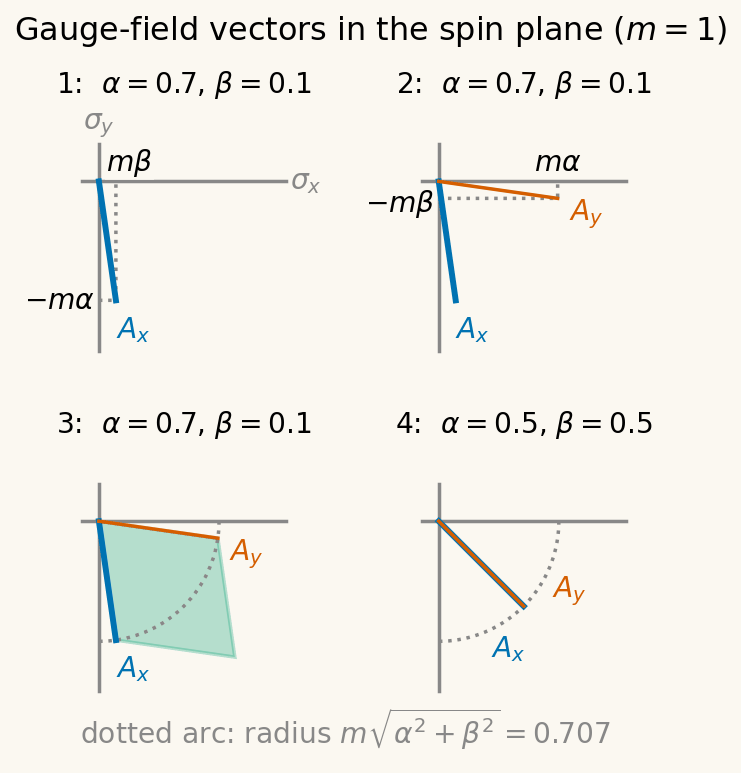

**Figure 1. Spin-orbit coupling as two vectors.** Coefficients of the Pauli matrices $\sigma_x$ and $\sigma_y$ in the gauge-field components $A_x$ (blue) and $A_y$ (orange), drawn to scale from the analytic expressions for uniform Rashba strength $\alpha$ and Dresselhaus strength $\beta$, with $\hbar=m=1$. Panels 1 and 2 construct the vectors; panel 3 adds the parallelogram they span (green); panel 4 shows equal strengths. The dotted arcs in panels 3 and 4 have the same radius.

For an electron of mass $m$ in a plane, with spin-orbit coupling linear in the momentum $\mathbf p$, the Hamiltonian can be written as $(\mathbf p+\mathbf A)^2/2m+V-m(\alpha^2+\beta^2)$, where the potential $V$ does not act on spin. Each component of $\mathbf A$ is a spin matrix, and hence an arrow in the plane of Fig. 1. The blue arrow (panel 1) gives the axis about which the spin turns when the electron moves along $x$; the orange arrow (panel 2) does the same for motion along $y$. Rotations about different axes do not commute, so the spin can depend on the order of the steps. The green area in panel 3 measures this effect: $[A_x,A_y]=2i\,\mathcal A\,\sigma_z$, with $\mathcal A$ the signed area. Both arrows end on the arc, so $\mathcal A=0.707^2\sin\varphi$, where $\varphi$ is the angle between them. Reading $\varphi\approx75^\circ$ from the panel gives $\mathcal A\approx0.48$, in agreement with $m^2(\alpha^2-\beta^2)$. Pure Rashba coupling of the same total strength would open the arrows to a right angle and raise the area only to 0.50.

Panel 4 keeps the arc, and with it the energy constant $-m(\alpha^2+\beta^2)$, but closes the angle. Equal steps along $x$ and $y$ now turn the spin by equal angles about the same axis, so the total turn depends only on the change in $x+y$, not on the path. A single position-dependent spin rotation therefore removes the coupling from the Hamiltonian, leaving only the constant. We tested the energetic consequence in a hard-walled model dot, an anisotropic harmonic well with a Gaussian bump, solved on a grid that preserves the spin rotations. With the constant added back, the ground level for the strengths of panel 4 coincides with that of the uncoupled dot. For those of panel 3 it lies higher by $0.070\,\hbar\omega_0$ in the limit of fine grids, where $\omega_0$ is the dot's frequency along $x$. Since the arrow lengths are equal in the two cases, this cost comes from the angle between the arrows. The cubic Dresselhaus term of a real zinc-blende quantum well lies outside this construction, and the rotation does not remove it.